# Occupancy of an interface state coupled to a metal and both bands

## Result

An interface state at energy $E_t$ lies behind an oxide of thickness $\delta$ on an n-type semiconductor. Its steady-state electron occupancy is

$$f=\frac{f_m/\tau_m+c_nn_s+c_pp_1}{1/\tau_m+R},\qquad R=c_n(n_s+n_1)+c_p(p_s+p_1),$$

with $\tau_m=\tau_0e^{2\kappa\delta}$. Equivalently,

$$f=f_m+\frac{f_b-f_m}{1+e^{-2\kappa(\delta-\delta_c)}},\qquad f_b=\frac{c_nn_s+c_pp_1}{R},\qquad \delta_c=\frac{1}{2\kappa}\ln\frac{1}{\tau_0R}.$$

If $f_b\neq f_m$, the occupancy at $\delta_c$ is halfway between the metal value $f_m$ and the band value $f_b$. A positive $\delta_c$ requires $\tau_0R<1$.

**Conventions.** $f_m$ is the metal's Fermi function at $E_t$; $n_s,p_s$ are the carrier densities at the interface; $c_n,c_p$ are capture coefficients. Band statistics are non-degenerate, the state's degeneracy factor is 1, and
$$n_1=N_ce^{-(E_c-E_t)/kT},\qquad p_1=N_ve^{-(E_t-E_v)/kT}.$$

## Smallest model

One state, empty or filled, has the probabilities $1-f$ and $f$. Its filling and emptying rates are

$$u=\frac{f_m}{\tau_m}+c_nn_s+c_pp_1,\qquad d=\frac{1-f_m}{\tau_m}+c_nn_1+c_pp_s.$$

Forward bias $V>0$ is taken to fall entirely in the semiconductor. The barrier $\phi_B=E_c-E_{Fm}$ at the interface then stays fixed. The electron quasi-Fermi level there is $E_{Fn}=E_{Fm}+qV$, and the hole one is set to $E_{Fm}$:

$$n_s=N_ce^{-(\phi_B-qV)/kT},\qquad p_s=N_ve^{-(E_g-\phi_B)/kT}.$$

## Proof

Steady state means $u(1-f)=df$, so $f=u/(u+d)$. Since $u+d=1/\tau_m+R$, this is the first formula. The weight of $f_b$ is $R/(1/\tau_m+R)=1/(1+1/(\tau_mR))$, and $1/(\tau_mR)=e^{-2\kappa(\delta-\delta_c)}$, which gives the second.

At $V=0$, $n_1/n_s=p_s/p_1=e^{(E_t-E_{Fm})/kT}$. Hence $f_b=f_m$, and $f$ does not depend on $\delta$. Under bias, $n_s$ alone changes in $R$, so

$$\frac{d\delta_c}{dV}=-\frac{q}{2\kappa kT}\,\frac{c_nn_s}{R}<0.$$

Forward bias therefore shrinks $\delta_c$.

## Numbers for a Ni/SiO₂/4H-SiC model

The gap is 3.26 eV (compiled value, Deguchi 2016), and $T=$ 300 K. Assumed parameters are:

- $\phi_B=$ 1.2 eV, $E_c-E_t=$ 0.35 eV
- $N_c=$ 1.7 × 10¹⁹ cm⁻³, $N_v=$ 2.5 × 10¹⁹ cm⁻³
- $c_n=$ 10⁻⁸ cm³/s, $c_p=$ 10⁻⁸ cm³/s
- $\tau_0=$ 10⁻¹³ s, $\kappa=$ 5 nm⁻¹

| | $V=$ 0.90 V | $V=$ 0.95 V |
|---|---|---|
| $f_b$ | 0.874 | 0.980 |
| $\delta_c$ (nm) | 1.55 | 1.37 |
| $f$ at 1.0 nm | 0.00340 | 0.0231 |
| $f$ at 1.5 nm | 0.321 | 0.766 |
| $f$ at 2.0 nm | 0.864 | 0.978 |

At 1.5 nm the state is closer to the metal value at the lower bias and closer to the band value at the higher one.

The plot below shows $f$ against the oxide thickness $\delta$ at $V=$ 0.90 V and 0.95 V, with $T$ and the assumed parameters fixed at the values listed above. Each curve rises from near the metal value to its $f_b$ and is halfway at the marked $\delta_c$. The higher bias moves this switch to a thinner oxide and raises the plateau.

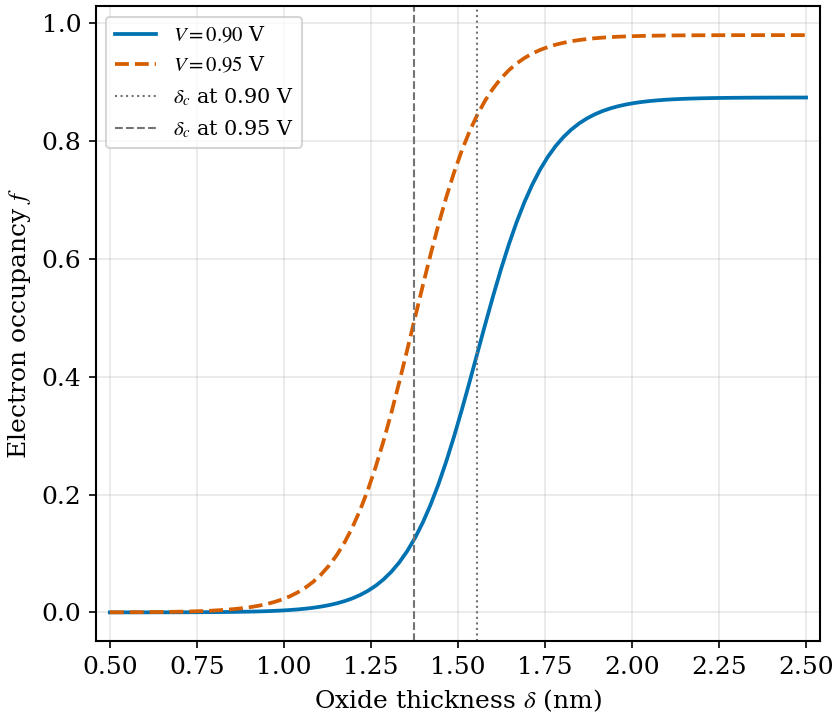

## Comparison with the general statement

For many independent states, the formula holds for each with its own $E_t$, $c_n$, $c_p$ and $\tau_0$; the one-state model is one term of that set.

Without the hole terms, $f_b=n_s/(n_s+n_1)$ is the Fermi function at $E_{Fn}$: the switch is from the metal to the semiconductor Fermi level. In the model, holes supply a fraction 3.5 × 10⁻³⁰ of $R$ at 0.90 V.

If $n_1\ll n_s$ as well, then $R\to c_nn_s$ and

$$\delta_c\to\frac{1}{2\kappa}\ln\frac{1}{\tau_0c_nn_s}.$$

This limit gives 1.57 nm and 1.37 nm at the two biases. It exceeds the full $\delta_c$ by $\ln[R/(c_nn_s)]/(2\kappa)$, which is 0.014 nm and 0.0021 nm.